WIDTH SCALING OF MAGNETOELECTRIC SPIN-ORBIT READOUT

A spin current enters a square junction from above and leaves as a charge current in the plane. The task is to find the short-circuit charge current Ic produced by a fixed spin current Is, and its dependence on the junction width w.

1. Geometry and conventions

• Axes: spin flows along +z, spins are polarised along y, charge is collected along x.
• The junction covers 0 < x < w and 0 < y < w.
• Ag lies at z < 0, the Ag/Bi interface at z = 0, Bi at 0 < z < t.
• The two spin channels carry charge current densities j↑ and j↓. The spin current density is js = j↑ − j↓, in A/m². Is is its integral over the junction area, in A. The corresponding flow of angular momentum has magnitude (ħ/2e) Is, with e the elementary charge.
• μ↑ and μ↓ are the electrochemical potentials of the channels, expressed in volts. Their mean is μ̄ and their difference is μs = μ↑ − μ↓. The driving field along x is E = −∂μ̄/∂x.
• Is is the spin current that arrives at the interface. Losses in the Ag above it are already taken out.
• The positive x direction is chosen so that positive conversion coefficients give positive Ic.

2. Premises

P1. The injected current is a pure spin current, uniform over the junction: j_inj = Is/w². No spin leaves through the side faces, so all spin quantities depend on z alone.

P2. In Bi each spin channel has conductivity σ/2. Spin relaxes at a rate per volume γμs, in the same charge units as js.

P3. The far face z = t blocks spin: js(t) = 0.

P4. μs is continuous at z = 0. The interface states absorb a spin current density j_I = g_I μs(0), with g_I > 0.

P5. Conversion is linear and local. At E = 0 the interface yields a sheet charge current K_I = λ_IREE j_I, in A/m, and Bi yields a charge current density J_x = θ_SH js. The Ag layer converts nothing. The inverse processes, charge to spin, are proportional to E.

P6. Ideal contacts on the faces x = 0 and x = w are held at equal potential. The top and bottom pass no net charge current.

P7. The coefficients σ, γ, g_I, λ_IREE, θ_SH and the thickness t do not depend on w.

3. Short circuit means E = 0

Try μ̄ = constant throughout the stack. Then:

• the contacts are at equal potential, as P6 demands;
• no net charge flows along z, as P1 and P6 demand;
• the converted current along x depends on z alone, so ∂J_x/∂x = 0 and no charge accumulates.

All charge equations are satisfied, hence E = 0. Two consequences follow. The ohmic currents σE vanish in every layer, so the whole converted current reaches the contacts. The charge-to-spin terms of P5 vanish too, so the spin profile can be found without them.

4. Spin profile in Bi

Subtracting the two channel currents gives

js = −(σ/2) dμs/dz.   (1)

In steady state the spin current falls by what relaxes:

djs/dz = −γ μs.   (2)

Insert (1) into (2):

d²μs/dz² = μs/λ²,  λ = √(σ/(2γ)).   (3)

The general solution is a combination of cosh((t − z)/λ) and sinh((t − z)/λ). By (1), P3 requires dμs/dz = 0 at z = t, which removes the sinh term:

μs(z) = A cosh((t − z)/λ),
js(z) = (σA/(2λ)) sinh((t − z)/λ).   (4)

Let j_B = js(0⁺) be the spin current density entering Bi. Eliminating A,

js(z) = j_B sinh((t − z)/λ) / sinh(t/λ).   (5)

The ratio of current to potential at the entrance is the spin conductance per area of the Bi layer:

g_B = j_B/μs(0) = (σ/(2λ)) tanh(t/λ).   (6)

5. Sharing of the spin current

Spin arriving at z = 0 is either absorbed by the interface states or passed to Bi:

j_inj = j_I + j_B = (g_I + g_B) μs(0).   (7)

With p the share that enters Bi,

p = g_B/(g_I + g_B),  j_B = p j_inj,  j_I = (1 − p) j_inj.   (8)

Both conductances are per area and contain no w. Therefore p does not depend on w.

6. Charge current per unit width

Interface part, from P5 and (8):

K_I = λ_IREE (1 − p) j_inj.   (9)

Bulk part, from P5 and (5):

K_B = θ_SH ∫₀ᵗ js dz
  = θ_SH j_B λ [cosh(t/λ) − 1]/sinh(t/λ).

Use cosh u − 1 = 2 sinh²(u/2) and sinh u = 2 sinh(u/2) cosh(u/2), with u = t/λ:

K_B = θ_SH λ tanh(t/(2λ)) p j_inj.   (10)

The half-argument comes from the blocked face: js has to fall to zero at z = t.

The sheet currents flow in parallel into the same contacts, so they add:

K = K_I + K_B = Λ j_inj,

Λ = (1 − p) λ_IREE + p θ_SH λ tanh(t/(2λ)).   (11)

Λ is a length: the sheet charge current per injected spin current density.

7. Result

The charge current crosses a line of length w along y:

Ic = w K = w Λ Is/w²,

Ic = (Is/w) [(1 − p) λ_IREE + p θ_SH λ tanh(t/(2λ))].   (12)

At fixed Is the output grows as 1/w when the junction shrinks. One factor w comes from the collecting line, and two factors 1/w from the spin current density.

8. Consequences

a) Which width counts. For a rectangle with sides w_x and w_y, j_inj = Is/(w_x w_y) and the collecting line has length w_y. Then Ic = Λ Is/w_x. The side along the charge flow sets the output, and the transverse side cancels.

b) What is held fixed. At fixed spin current density, Ic = w Λ j_inj, which falls in proportion to w. The 1/w law belongs to fixed Is.

c) Additivity. The contributions (1 − p)λ_IREE and pθ_SH λ tanh(t/(2λ)) add, each already referred to the injected current. Giving both converters the full j_inj would require j_I + j_B = 2 j_inj, in conflict with (7).

d) Does the bulk layer help? Rewrite (11) as

Λ − λ_IREE = p [θ_SH λ tanh(t/(2λ)) − λ_IREE].

For positive coefficients, Bi raises the output if θ_SH λ tanh(t/(2λ)) > λ_IREE. Otherwise it diverts spin from the better converter.

e) Thin layer. For t → 0, p → σt/(2λ²g_I) and λ tanh(t/(2λ)) → t/2. The bulk term starts as

θ_SH σt²/(4λ²g_I),

while the interface term drops by λ_IREE σt/(2λ²g_I). The loss is of first order in t and the gain of second order. For λ_IREE > 0, a sufficiently thin Bi layer in this model thus lowers Λ, with g_I held fixed.

f) Thick layer. For t → ∞, both hyperbolic tangents tend to 1 and

Λ → (g_I λ_IREE + σθ_SH/2)/(g_I + σ/(2λ)).

9. Numerical illustration

Take a model Ag/Bi stack with w = 50 nm. Its transport parameters are assumed, so the currents below are those of the model.

Assumed inputs:
• injected spin current Is = 10⁻⁵ A
• interface conversion length λ_IREE = 0.3 nm
• interface spin conductance g_I = 5 × 10¹³ A/(V m²)
• spin Hall angle θ_SH = 0.02
• spin diffusion length λ = 10 nm
• Bi thickness t = 5 nm
• Bi conductivity σ = 10⁶ A/(V m)

Step 1, injected density:
j_inj = Is/w² = 4.00 × 10⁹ A/m².

Step 2, spin conductance of Bi from (6):
g_B = 2.31 × 10¹³ A/(V m²).

Step 3, shares from (8):
p = 0.316 into Bi, 1 − p = 0.684 into the interface states.

Step 4, bulk conversion length:
θ_SH λ tanh(t/(2λ)) = 0.0490 nm.
This is smaller than λ_IREE, so by 8d the Bi layer lowers the output of this model.

Step 5, total conversion length from (11):
Λ = 0.221 nm.

Step 5 is repeated here for a varying Bi thickness t, with λ_IREE, g_I, θ_SH, λ and σ held at the values listed above. Λ first falls, because the interface part drops faster than the bulk part grows, then passes through a minimum and rises towards the thick-layer limit of 0.250 nm. This limit is still below the value of Λ without Bi, λ_IREE = 0.3 nm.

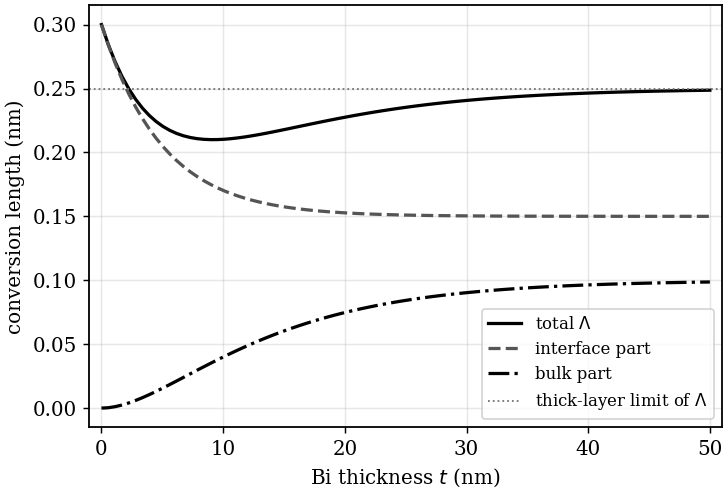

Step 6, charge current from (12):

  interface part   4.10 × 10⁻⁸ A
  bulk part        3.10 × 10⁻⁹ A
  total Ic         4.41 × 10⁻⁸ A

The conversion ratio is Ic/Is = Λ/w = 0.00441. With Is and all layer parameters unchanged, a junction of width 25 nm delivers 8.83 × 10⁻⁸ A, twice the current.